How does the area of a triangular stacking fault grow during UV screening of 4H-SiC, and when does it stop?

QUESTION

I screen a 4H-SiC epiwafer with ultraviolet light of wavelength 355 nm. The epilayer is 10 µm thick, and the surface is cut 4° off the basal plane toward [11-20]. A basal-plane dislocation runs through the layer along the off-cut direction, from the substrate interface up to the surface. Under the light, one of its two partials glides sideways at 1 µm/s and a stacking fault opens behind it.

My first guess for the fault area was length × speed × time. That grows without limit, but the fault I expect is a triangle that ends at the surface. What is the area as a function of time, when does the growth stop, and how much of the final area do I have after 60 s of exposure?

ANSWER

Let l be the initial length of the gliding partial, v its speed and φ the angle between its initial line and the immobile partial that it leaves behind. Then

A(t) = l v t − (v t)² cot φ / 2   for 0 ≤ t ≤ tₛ,

tₛ = l tan φ / v,

A(t) = Aₛ = l² tan φ / 2   for t ≥ tₛ.

Your guess l v t is the first term. The second term is the area lost because the gliding partial gets shorter as it moves. Below are the geometry, two derivations, the premises of each, and the numbers for your wafer.

Geometry and conventions

All lengths, angles and areas are measured in the basal plane, which contains the fault. Put the origin O at the deep end of the dislocation, where it meets the substrate interface. The y axis runs along the initial dislocation line up to the surface. The x axis is perpendicular to it and points in the direction of glide.

The basal plane cuts the wafer surface along a straight line, the surface trace. Your dislocation follows the off-cut direction, so it is the line of steepest ascent in the tilted basal plane. A line of steepest ascent is perpendicular to the level lines of its plane, and the surface trace is such a level line. The surface trace is therefore the line y = l, parallel to x.

A step of length y along the steepest line changes the depth by y sin θ, where θ is the off-cut angle. Crossing a layer of thickness d thus takes the length

l = d / sin θ.

The model has these parts:

• At t = 0 both partials lie on x = 0, between y = 0 and y = l, and the fault area is zero.
• One partial stays on x = 0. The other stays straight and parallel to it and moves in the +x direction. Its speed v is measured perpendicular to its own line.
• The upper end of the gliding partial slides along the surface trace.
• The lower end leaves an immobile partial, a straight line from O at the angle φ to the y axis, with 0 < φ < π/2. Its equation is x = y tan φ, or y = x cot φ.
• The fault fills the region that the gliding partial has swept.

For numbers I assume φ = 60°. This is the angle between neighbouring ⟨11-20⟩ lattice rows in a hexagonal basal plane, so the model places the initial line and the immobile partial on two such rows.

A photon of your light carries 3.49 eV. The compiled band gap of 4H-SiC is 3.26 eV (Deguchi 2016), so one photon has enough energy to lift an electron across the gap. The model takes the speed v under this illumination as constant.

Derivation 1: add up what the moving line sweeps

This route follows the length of the gliding partial and integrates the rate at which it creates fault area.

Step 1: the length. At time t the gliding partial lies on x = v t. Its upper end is at y = l. Its lower end is on the immobile partial, at y = v t cot φ. Its length is the difference:

L(t) = l − v t cot φ.

Step 2: the rate. Between t and t + δ the partial sweeps a trapezoid. The two parallel sides have lengths L(t) and L(t + δ), and their distance is v δ. The added area is

δA = v δ [L(t) + L(t + δ)] / 2.

Divide by δ and let δ go to zero. Since L is continuous, the bracket tends to 2 L(t), so

dA/dt = v L(t) = v l − v² t cot φ.

Step 3: the integral. The area starts from zero. Integrating from 0 to t gives

A(t) = l v t − v² t² cot φ / 2.

Step 4: the end of growth. The rate vanishes when the gliding partial has no length left:

l − v tₛ cot φ = 0, hence tₛ = l tan φ / v.

At that moment its lower end has climbed to the surface and meets its upper end. From then on there is no gliding line, so dA/dt = 0 and the area keeps the value it has reached.

Step 5: the final area. Insert v tₛ = l tan φ into the result of step 3:

Aₛ = l · l tan φ − (l tan φ)² cot φ / 2
   = l² tan φ − l² tan φ / 2
   = l² tan φ / 2.

This completes the first derivation.

Derivation 2: subtract the part not yet swept

This route uses no rate, no integral and no formula for the length of the gliding partial. It compares two similar triangles.

Step 1: the final triangle. Let P be the point where the initial dislocation line meets the surface, and Q the point where the immobile partial meets the surface. The triangle OPQ has a right angle at P, the angle φ at O and the side OP = l. Its other leg is

PQ = l tan φ.

Half the product of the legs is its area:

Aₛ = l² tan φ / 2.

Step 2: the time to fill it. The upper end of the gliding partial, call it M, starts at P and moves along the surface trace toward Q. The trace is perpendicular to the gliding partial, so M moves at the speed v. It reaches Q after

tₛ = PQ / v = l tan φ / v.

Step 3: the remaining triangle. At an earlier time t, the distance PM is v t. Let N be the lower end of the gliding partial, on the line OQ. The part of the final triangle that has not been swept is the triangle NMQ.

This triangle has a right angle at M, because NM is parallel to OP. It shares the angle at Q with OPQ. Two equal angles make the triangles similar. Their ratio of lengths is

r = MQ / PQ = (l tan φ − v t) / (l tan φ) = 1 − t/tₛ.

Step 4: the areas. Areas of similar figures scale as the square of the length ratio. The remaining triangle has the area r² Aₛ, and the fault has the rest:

A(t) = Aₛ [1 − (1 − t/tₛ)²].

Step 5: back to l, v and φ. Expand the square:

A(t) = Aₛ [2 t/tₛ − (t/tₛ)²].

The two terms are

2 Aₛ t/tₛ = l² tan φ · v t / (l tan φ) = l v t,

Aₛ (t/tₛ)² = (l² tan φ / 2) · (v t)² / (l tan φ)² = (v t)² cot φ / 2.

Their difference is

A(t) = l v t − (v t)² cot φ / 2,

which is the same law as before.

What each derivation assumes

Both derivations use a flat fault, a gliding partial that stays straight and parallel to its initial line, a fixed surface trace perpendicular to that line, and a straight immobile partial at the angle φ. They use these premises in different places.

Derivation 1 needs the length of the gliding partial at each moment and its speed normal to itself. The straightness of the immobile partial enters in step 1, through the formula for L. If the lower end follows some other curve y = g(x), with g(0) = 0, the same method gives the area after a glide distance X as

A = ∫ [l − g(x)] dx, taken from 0 to X,

as long as g(x) ≤ l on the way. For a parabola g(x) = x²/w, with w a fixed length, this yields

A = l X − X³ / (3 w),

and growth ends at X = √(l w).

Derivation 2 needs the final triangle from the start, and it needs the unswept part to be a smaller copy of it. For the parabola this premise fails. With ξ = X/√(l w), the unswept share of the final area is

(1 − ξ)² (2 + ξ) / 2.

For 0 < ξ < 1 this is larger than (1 − ξ)², the value that similarity would give. So the second route depends on the straight immobile partial through the shape of the whole region, while the first route needs a new function L and then proceeds as before.

Constant speed plays the same part in both: it turns the glide distance X into v t. If the speed varies but does not reverse, X is the time integral of v, and

A = l X − X² cot φ / 2   for X ≤ l tan φ.

Suppose the partial glides at v under the light and rests in the dark. Then t in the formulas is the sum of the illuminated intervals, and pauses in the exposure do not change the final area.

The right angle at the surface can be relaxed in both. Let the surface trace make an interior angle ψ with the initial line, with φ + ψ < π, and keep v as the speed normal to the gliding partial. Then the length of the gliding partial is

L = l − v t (cot φ + cot ψ).

The growth ends at v tₛ = l / (cot φ + cot ψ), with the final area l² / [2 (cot φ + cot ψ)]. The second route gives the same area as half of base l times height v tₛ. For ψ = π/2 the term cot ψ vanishes and the earlier formulas return.

Numbers for your wafer

With your thickness and off-cut, the initial length is

l = d / sin θ = 143 µm.

With the assumed φ, the model gives

tₛ = 248 s,
Aₛ = 1.78 × 10⁴ µm².

After your exposure of 60 s the fault has the area 7560 µm², which is 42.5 % of the final value. The growth is therefore still under way when the light goes off.

Your first guess gives 8600 µm² at that time. To see how the two differ, take l v t out of the growth law:

A(t) = l v t [1 − t / (2 tₛ)].

The true area of the model falls short of l v t by the fraction t/(2 tₛ), here 12.1 %. At saturation the fraction is 1/2, so the guess gives twice the final area.

The two curves start with the same slope, then the model bends over and becomes flat at tₛ while your guess keeps rising. They show A(t) and l v t against the illumination time for d = 10 µm, θ = 4°, v = 1 µm/s and the assumed φ = 60°. At your exposure of 60 s the gap between them is still small compared with the gap at tₛ.

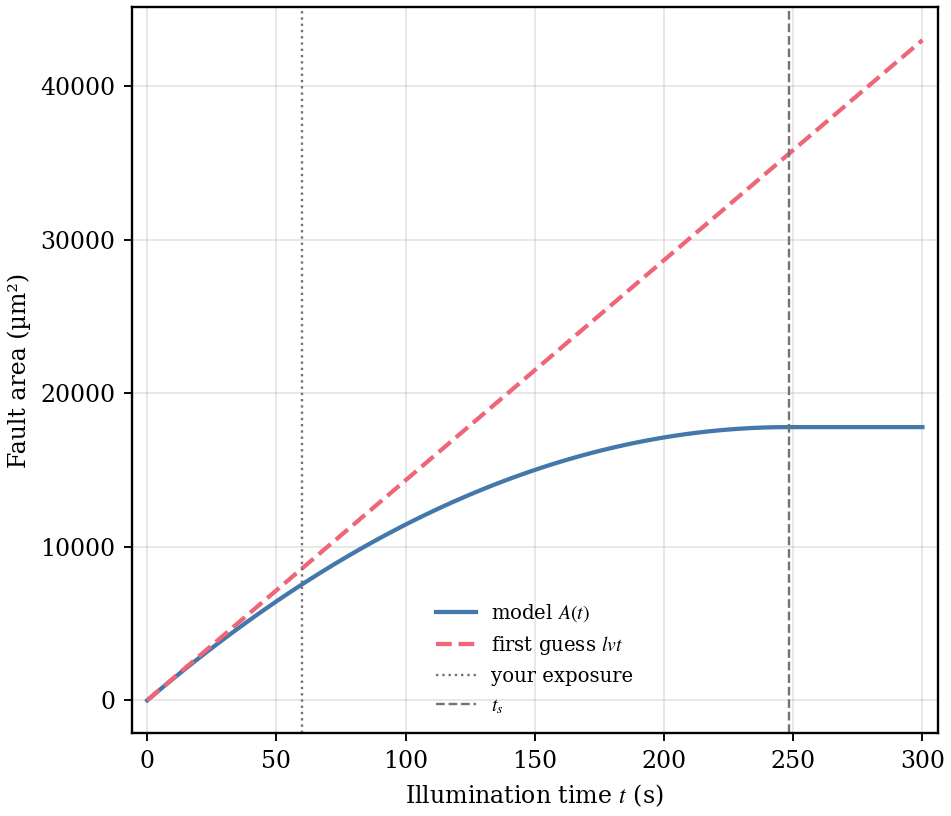

The course of the growth in the model is:

t = tₛ/4 = 62.1 s:  A = 7/16 Aₛ = 7790 µm²
t = tₛ/2 = 124 s:  A = 3/4 Aₛ = 1.33 × 10⁴ µm²
t = 3tₛ/4 = 186 s:  A = 15/16 Aₛ = 1.67 × 10⁴ µm²
t = tₛ = 248 s:  A = Aₛ = 1.78 × 10⁴ µm²

The first half of the time produces three quarters of the area, because the gliding partial is longest at the start.

Choosing an exposure time

If you want a fraction f of the final area, set 1 − (1 − t/tₛ)² = f. The solution between 0 and tₛ is

t = tₛ [1 − √(1 − f)].

For f = 0.9 this is 170 s. The other root of the quadratic equation lies beyond tₛ when f < 1, where the growth law for the moving partial no longer applies.

In terms of the layer thickness, the saturation values are

tₛ = d tan φ / (v sin θ),
Aₛ = d² tan φ / (2 sin² θ).

At fixed v, φ and θ, twice the thickness doubles the saturation time and quadruples the final area.

A dislocation of the same orientation that starts inside the epilayer, at a depth below the surface smaller than d, has a shorter l. With the same v and φ, its saturation time is shorter in the same proportion. An exposure of tₛ computed from the full thickness therefore completes the growth of all such faults in the model.

Reading the area from an image

A camera that looks along the surface normal sees the basal plane tilted by θ. Lengths along x keep their size, and lengths along y shrink by the factor cos θ. The imaged area is A cos θ, and the imaged length of the initial line is l′ = l cos θ. The imaged angle φ′ follows from

tan φ′ = tan φ / cos θ.

Multiply the growth law by cos θ and insert cos θ cot φ = cot φ′:

A cos θ = l′ v t − (v t)² cot φ′ / 2.

The law keeps its form when length, angle and area are all read from the image. The saturation time is unchanged, since l′ tan φ′ = l tan φ. For your off-cut the imaged final area is 1.775 × 10⁴ µm², against 1.780 × 10⁴ µm² in the basal plane.